# Equivalence of the Verlet, leapfrog, velocity Verlet and Beeman trajectories

## 1. Schemes and conventions

Newton's equation is $\ddot x = a(x)$. The vector $x$ collects all coordinates, and $a$ is the force on each coordinate divided by its mass. Premises: $a$ is a function of the positions alone, the step $h>0$ is constant, and the arithmetic is free of rounding.

Write $t_n = nh$ and $a_n = a(x_n)$. Each scheme evaluates $a$ at its own positions and is applied for $n = 0, 1, 2, \dots$ The velocities get separate letters: $u$ for leapfrog, $v$ for velocity Verlet, $w$ for Beeman.

**Verlet**, started from $x_0$ and $x_{-1}$:

$$x_{n+1} = 2x_n - x_{n-1} + h^2 a_n . \tag{1}$$

**Leapfrog**, started from $x_0$ and $u_{-1/2}$:

$$u_{n+1/2} = u_{n-1/2} + h a_n , \qquad x_{n+1} = x_n + h u_{n+1/2} . \tag{2}$$

**Velocity Verlet**, started from $x_0$ and $v_0$:

$$x_{n+1} = x_n + h v_n + \frac{h^2}{2} a_n , \qquad v_{n+1} = v_n + \frac{h}{2}(a_n + a_{n+1}) . \tag{3}$$

**Beeman**, started from $x_0$, $w_0$ and $b_0$:

$$\begin{aligned} x_{n+1} &= x_n + h w_n + \frac{h^2}{6}(4a_n - b_n) , \\ w_{n+1} &= w_n + \frac{h}{6}(2a_{n+1} + 5a_n - b_n) , \\ b_{n+1} &= a_n . \end{aligned} \tag{4}$$

Here $b_n$ is the stored acceleration. It equals $a_{n-1}$ for $n \ge 1$, and $b_0$ may be chosen freely.

## 2. Result

Call the starts *matched* if all four schemes have the same $x_0$ and

$$x_{-1} = x_0 - h v_0 + \frac{h^2}{2} a_0 , \qquad u_{-1/2} = v_0 - \frac{h}{2} a_0 , \qquad w_0 = v_0 - \frac{h}{6}(a_0 - b_0) . \tag{5}$$

**(i) Positions.** With matched starts the four schemes give the same $x_n$ for all $n \ge 0$, and these obey (1).

**(ii) Velocities.** With matched starts, for all $n \ge 0$,

$$v_n = \frac{u_{n-1/2} + u_{n+1/2}}{2} = \frac{x_{n+1} - x_{n-1}}{2h} , \tag{6}$$

$$w_n = v_n - \frac{h}{6}(a_n - b_n) , \qquad b_n = a_{n-1} \ \text{ for } n \ge 1 . \tag{7}$$

**(iii) Error of the Beeman velocity formula.** Let $X(t)$ solve Newton's equation and have five continuous derivatives. Put its values into (7), with $v_n$ taken as the central difference in (6):

$$W(t) = \frac{X(t+h) - X(t-h)}{2h} - \frac{h}{6}\left[\ddot X(t) - \ddot X(t-h)\right] . \tag{8}$$

Then

$$W(t) - \dot X(t) = \frac{h^3}{12} X^{(4)}(t) + O(h^4) . \tag{9}$$

## 3. Route A: elimination of the velocities

Method: reduce each scheme to a recursion for the positions, compare first steps, and use induction. Write $\delta^2 x_n = x_{n+1} - 2x_n + x_{n-1}$, so that (1) reads $\delta^2 x_n = h^2 a_n$.

### A1. One recursion

Take $n \ge 1$.

*Leapfrog.* The position update gives $h u_{n+1/2} = x_{n+1} - x_n$ and $h u_{n-1/2} = x_n - x_{n-1}$. Subtract, and use the velocity update:

$$\delta^2 x_n = h(u_{n+1/2} - u_{n-1/2}) = h^2 a_n .$$

*Velocity Verlet.* Subtract the position update of step $n-1$ from that of step $n$:

$$\delta^2 x_n = h(v_n - v_{n-1}) + \frac{h^2}{2}(a_n - a_{n-1}) .$$

By the velocity update the first term is $\tfrac12 h^2 (a_n + a_{n-1})$. The terms in $a_{n-1}$ cancel and leave $h^2 a_n$.

*Beeman.* The same subtraction, with $b_n = a_{n-1}$, gives

$$\delta^2 x_n = h(w_n - w_{n-1}) + \frac{h^2}{6}(4a_n - 5a_{n-1} + b_{n-1}) .$$

By the velocity update the first term is $\tfrac16 h^2 (2a_n + 5a_{n-1} - b_{n-1})$. The terms in $a_{n-1}$ and $b_{n-1}$ cancel and leave $h^2 a_n$. At $n = 1$ this removes $b_0$, whatever its value.

### A2. First step and induction

Insert (5) into the first step of each scheme. All four give

$$x_1 = x_0 + h v_0 + \frac{h^2}{2} a_0 .$$

Suppose the schemes agree on $x_{n-1}$ and $x_n$. Then they agree on $a_n = a(x_n)$, and by A1 on $x_{n+1}$. This proves (i).

The conditions (5) are also necessary. At fixed $x_0$ and $b_0$, a change in $x_{-1}$, $u_{-1/2}$ or $w_0$ changes the $x_1$ of that scheme.

### A3. Recovering the velocities

The positions agree, so the position updates in (2) and (3) may be equated. This gives $u_{n+1/2}$, and the velocity update in (2) then gives $u_{n-1/2}$:

$$u_{n \pm 1/2} = v_n \pm \frac{h}{2} a_n . \tag{10}$$

The mean of the two is the first form of (6). Replace each $u$ by its position difference to get the second form. At $n = 0$ the relation $h u_{-1/2} = x_0 - x_{-1}$ follows from (5).

Now equate the position updates in (3) and (4):

$$h w_n + \frac{h^2}{6}(4a_n - b_n) = h v_n + \frac{h^2}{2} a_n .$$

Solving for $w_n$ gives (7). This proves (ii).

### A4. Error by Taylor expansion

Expand the two parts of (8) about $t$:

$$\frac{X(t+h) - X(t-h)}{2h} = \dot X + \frac{h^2}{6} X^{(3)} + O(h^4) ,$$

$$-\frac{h}{6}\left[\ddot X(t) - \ddot X(t-h)\right] = -\frac{h^2}{6} X^{(3)} + \frac{h^3}{12} X^{(4)} + O(h^4) .$$

The Beeman correction cancels the $h^2$ error of the central difference. The sum is (9), which proves (iii).

### A5. The coefficient belongs to the form (8)

For $n \ge 1$, (7) and (10) give two more expressions for the same velocity:

$$w_n = \frac{x_n - x_{n-1}}{h} + \frac{h}{6}(2a_n + a_{n-1}) = \frac{x_{n+1} - x_n}{h} - \frac{h}{6}(4a_n - a_{n-1}) .$$

They agree with the central form because the $x_n$ obey (1). The solution $X$ leaves a residual in (1):

$$\rho = X(t+h) - 2X(t) + X(t-h) - h^2 \ddot X(t) = \frac{h^4}{12} X^{(4)} + O(h^5) .$$

Evaluated on $X$, the backward expression is $W - \rho/(2h)$ and the forward one is $W + \rho/(2h)$. The coefficient of $h^3 X^{(4)}$ in the error is therefore $1/24$ for the backward form, $1/12$ for the central form and $1/8$ for the forward form.

## 4. Route B: conjugate one-step maps

Method: keep a velocity variable, write every scheme as a product of elementary maps, and show that the products differ by a change of variables. Nothing from Route A is used.

### B1. Kicks and drifts

On pairs $(x, q)$, with $q$ a velocity, define

$$K_s(x, q) = \big(x,\ q + s\,a(x)\big) , \qquad D_s(x, q) = (x + s q,\ q) .$$

Products act from right to left. A kick leaves $x$, and hence $a(x)$, unchanged. So $K_s K_r = K_{s+r}$, and the inverse of $K_s$ is $K_{-s}$.

Split a kick of length $h$ around one drift:

$$\Phi_\theta = K_{(1-\theta)h}\, D_h\, K_{\theta h} .$$

Written out, $\Phi_\theta$ sends $(x_n, q_n)$ to

$$x_{n+1} = x_n + h q_n + \theta h^2 a_n , \qquad q_{n+1} = q_n + h\left[\theta a_n + (1-\theta) a_{n+1}\right] . \tag{11}$$

### B2. Each scheme is one of these maps

*Leapfrog.* With $q_n = u_{n-1/2}$, (2) is (11) at $\theta = 1$.

*Verlet.* Put $q_n = (x_n - x_{n-1})/h$. Then (1) reads $x_{n+1} = x_n + h q_n + h^2 a_n$, so $q_{n+1} = q_n + h a_n$. Again $\theta = 1$.

*Velocity Verlet.* With $q_n = v_n$, (3) is (11) at $\theta = 1/2$.

*Beeman.* On the right-hand sides of (4), $w_n$ and $b_n$ occur in the single combination $q_n = w_n - h b_n/6$. Since $q_{n+1} = w_{n+1} - h a_n/6$, the scheme becomes

$$x_{n+1} = x_n + h q_n + \frac{2}{3} h^2 a_n , \qquad q_{n+1} = q_n + h\left(\frac{2}{3} a_n + \frac{1}{3} a_{n+1}\right) .$$

This is (11) at $\theta = 2/3$. The stored acceleration has dropped out of the dynamics of $(x, q)$; it serves to read off $w_n = q_n + h b_n/6$.

### B3. Conjugacy

Let $\Psi = K_h D_h$, which does not contain $\theta$. Because $K_{(1-\theta)h} = K_{-\theta h} K_h$,

$$\Phi_\theta = K_{-\theta h}\, \Psi\, K_{\theta h} , \qquad \Phi_\theta^{\,n} = K_{-\theta h}\, \Psi^n\, K_{\theta h} . \tag{12}$$

In the $n$-th power the inner kicks cancel in pairs. Define $y_n = q_n + \theta h a_n$, so that $(x_n, y_n) = K_{\theta h}(x_n, q_n)$. Then (12) says

$$(x_n, y_n) = \Psi^n (x_0, y_0)$$

for every $\theta$. The starts (5) give $y_0 = v_0 + h a_0/2$ in all four cases. For Beeman, for instance,

$$y_0 = w_0 - \frac{h}{6} b_0 + \frac{2h}{3} a_0 = v_0 - \frac{h}{6} a_0 + \frac{2h}{3} a_0 = v_0 + \frac{h}{2} a_0 .$$

The four schemes thus follow one orbit of $\Psi$ and share its positions. One of them is (1). This proves (i).

They also share $y_n$:

$$y_n = \frac{x_n - x_{n-1}}{h} + h a_n = u_{n-1/2} + h a_n = v_n + \frac{h}{2} a_n = w_n - \frac{h}{6} b_n + \frac{2h}{3} a_n . \tag{13}$$

The last equality is (7). The one before it gives $v_n = u_{n-1/2} + h a_n/2$, which is the mean of $u_{n-1/2}$ and $y_n$. By (2), $y_n = u_{n+1/2} = (x_{n+1} - x_n)/h$, and by (13), $u_{n-1/2} = (x_n - x_{n-1})/h$. Both forms of (6) follow, which proves (ii).

Two consequences:

- If $a$ is differentiable, the Jacobian matrices of $K_s$ and $D_s$ are block triangular with unit diagonal blocks. Each scheme then preserves volume in its own variables $(x, q)$.
- Changing $b_0$ by $\Delta b$ at fixed $w_0$ acts on the positions as a change of $v_0$ by $-h\,\Delta b/6$. The choice $b_0 = a_0$ makes $w_0 = v_0$ a matched start.

### B4. Error by an integral kernel

Let $A(t) = \ddot X(t)$. Integrating twice, forward and backward in time,

$$X(t \pm h) = X(t) \pm h \dot X(t) + \int_0^h (h-s)\, A(t \pm s)\, ds .$$

Insert this into (8):

$$W - \dot X = \frac{1}{2h} \int_0^h (h-s)\left[A(t+s) - A(t-s)\right] ds - \frac{h}{6}\left[A(t) - A(t-h)\right] . \tag{14}$$

The same double integration, applied to $A$, gives

$$A(t \pm s) = A(t) \pm s \dot A(t) + \int_0^s (s-r)\, \ddot A(t \pm r)\, dr .$$

In (14) the terms in $A(t)$ cancel. The terms in $\dot A(t)$ cancel too, because $h^{-1}\int_0^h (h-s)\,s\,ds = h^2/6$. In the rest, exchange the order of integration and use $\int_r^h (h-s)(s-r)\,ds = (h-r)^3/6$:

$$W - \dot X = \int_0^h \left[k_+(r)\, X^{(4)}(t+r) + k_-(r)\, X^{(4)}(t-r)\right] dr ,$$

$$k_+(r) = \frac{(h-r)^3}{12h} , \qquad k_-(r) = \frac{(h-r)\left[2h^2 - (h-r)^2\right]}{12h} .$$

Both kernels are non-negative on $0 \le r \le h$. Their integrals are $h^3/48$ and $h^3/16$, with sum $h^3/12$. By the mean value theorem for integrals, each component of $X$ has a time $\xi$ in $[t-h,\ t+h]$ with

$$W(t) - \dot X(t) = \frac{h^3}{12} X^{(4)}(\xi) . \tag{15}$$

With a continuous fifth derivative, $X^{(4)}(\xi) = X^{(4)}(t) + O(h)$. This proves (iii).

## 5. What each route assumes

**Both routes** use a constant step, matched starts and arithmetic without rounding. For (i) and (ii) neither uses a potential, a conserved energy, continuity of $a$ or a small $h$.

**Route A.**

- The cancellations in A1 hold for any sequence $a_n$. The constant step enters when two successive position updates are subtracted.
- The force law enters in the induction: equal positions must give equal accelerations. So (i) and (ii) extend to a time-dependent force, with $a_n = a(x_n, t_n)$.
- The induction does not cover a velocity-dependent force, since by (7) equal positions need not come with equal velocities.
- The remainders in A4 need five continuous derivatives of $X$.

**Route B.**

- The conjugacy rests on $K_s K_r = K_{s+r}$, which holds because a kick does not change the argument of $a$.
- Writing $n$ steps as a power of one map needs a time-independent force and a constant step. For a step $h$ followed by a step $h'$, the adjacent kicks merge into one of length $(1-\theta)h + \theta h'$. This is independent of $\theta$ if and only if $h' = h$.
- The Jacobian argument for volume preservation in B3 assumes a differentiable $a$.
- Equation (15) needs four continuous derivatives of $X$ and holds at finite $h$. The fifth derivative is used in passing to (9).

**In both routes**, (iii) concerns positions taken from $X(t)$. The computed $x_n$ carry their own error, which the following model makes explicit.

## 6. A model bond vibration

Model a heavy diatomic etch-gas molecule by a harmonic bond with extension $x$. Then $a = -\omega^2 x$ and $\omega = 2\pi c \tilde\nu$, with $c$ the speed of light. Take an assumed wavenumber $\tilde\nu$ of 200 cm⁻¹ and a step of 10 fs. The period is 167 fs, and $z = \omega h$ is 0.3767. All numbers below are the model's.

### Common trajectory

Putting $x_n \propto e^{in\varphi}$ into (1) gives $\sin(\varphi/2) = z/2$. The angle $\varphi$ is real, with two distinct roots $e^{\pm i\varphi}$, for $0 < z < 2$. All four schemes therefore share the stability condition $h < 2/\omega$, here 53.1 fs. They also share the wavenumber $\tilde\nu\varphi/z$, here 201.20 cm⁻¹.

Start from rest, $v_0 = 0$, with matched starts and $b_0 = a(x_{-1})$. Let $\sigma = \cos(\varphi/2) = \sqrt{1 - z^2/4}$. Equations (1), (6) and (7) give

$$x_n = x_0 \cos n\varphi , \qquad v_n = -\omega x_0\, \sigma \sin n\varphi , \qquad w_n = -\omega x_0 \left(\alpha \sin n\varphi - \beta \cos n\varphi\right) , \tag{16}$$

with $\alpha = \sigma(1 + z^2/6)$ and $\beta = z^3/12$. Running each scheme separately for 20 steps gives:

| Source | Position$/x_0$ | Velocity$/(\omega x_0)$ |
|---|---|---|
| Verlet, central difference | 0.270673 | -0.945439 |
| Leapfrog, mean of half steps | 0.270673 | -0.945439 |
| Velocity Verlet | 0.270673 | -0.945439 |
| Beeman | 0.270673 | -0.966596 |
| $X = x_0 \cos\omega t$ | 0.313974 | -0.949432 |

An unmatched start gives another orbit. Leapfrog with $u_{-1/2} = 0$ yields $x_n = (x_0/\sigma)\cos\left[(n + \tfrac12)\varphi\right]$. It is half a step ahead in phase, and its amplitude is larger by 1.82 %.

### Velocity errors

On the solution $X = x_0 \cos\omega t$, (8) gives

$$\frac{W - \dot X}{\omega x_0} = \left(1 - \frac{\sin z}{z} - \frac{z \sin z}{6}\right) \sin\omega t + \frac{z(1 - \cos z)}{6} \cos\omega t .$$

The amplitude of this error is 0.442 %, below the bound $z^3/12$ from (15), which is 0.446 %. The central difference alone has the larger error amplitude $1 - (\sin z)/z$, or 2.35 %.

On the computed trajectory, expand (16) at fixed $\tau = \omega t_n$. Use $\varphi/z = 1 + z^2/24 + O(z^4)$, $\sigma = 1 - z^2/8 + O(z^4)$ and $\alpha = 1 + z^2/24 + O(z^4)$:

$$\frac{v_n - \dot X}{\omega x_0} = \frac{z^2}{24}(3\sin\tau - \tau\cos\tau) + O(z^4) , \qquad \frac{w_n - \dot X}{\omega x_0} = -\frac{z^2}{24}(\sin\tau + \tau\cos\tau) + O(z^3) .$$

Both errors are of second order in $h$. Both contain the same growing term, $-z^2\tau\cos\tau/24$, which comes from the phase error of the shared positions. The third order of (9) thus does not carry over to the computed trajectory: at the step shown in the table, $w_n$ is farther from $\dot X$ than $v_n$ is.

Passing from exact to computed positions costs the Beeman velocity one order, as the plot of the absolute errors against $h$ shows for $\tilde\nu$ = 200 cm⁻¹ at the fixed time $t$ = 200 fs of the table. The error of $W$ from (8) approaches slope 3 on the logarithmic axes as $h$ decreases, while the errors of $v_n$ and $w_n$ from (16), drawn with $n = t/h$ treated as continuous, both approach slope 2. At this time $w_n$ is farther from $\dot X$ than $v_n$ over the whole range of steps shown.

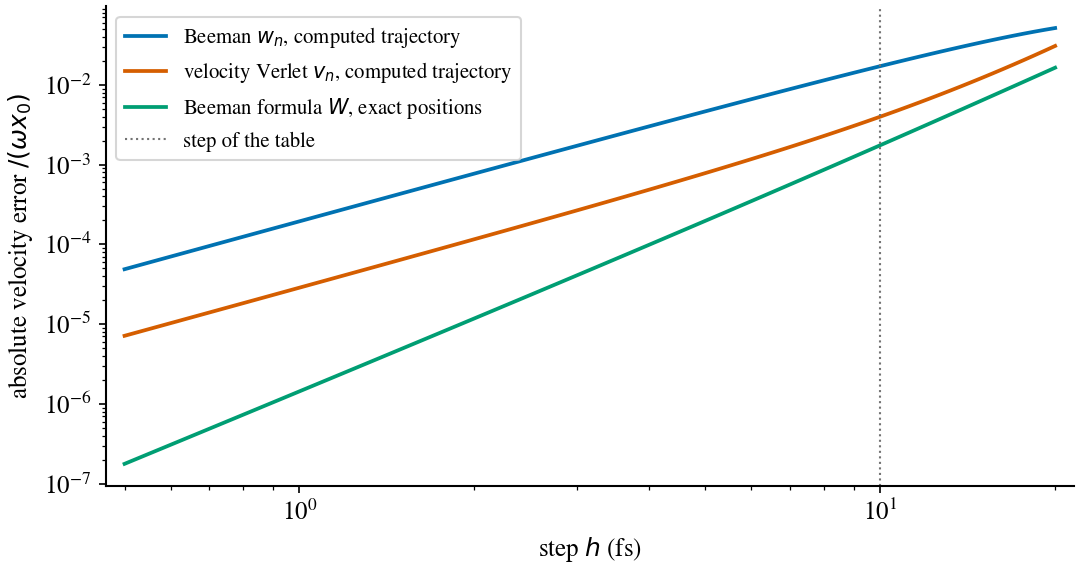

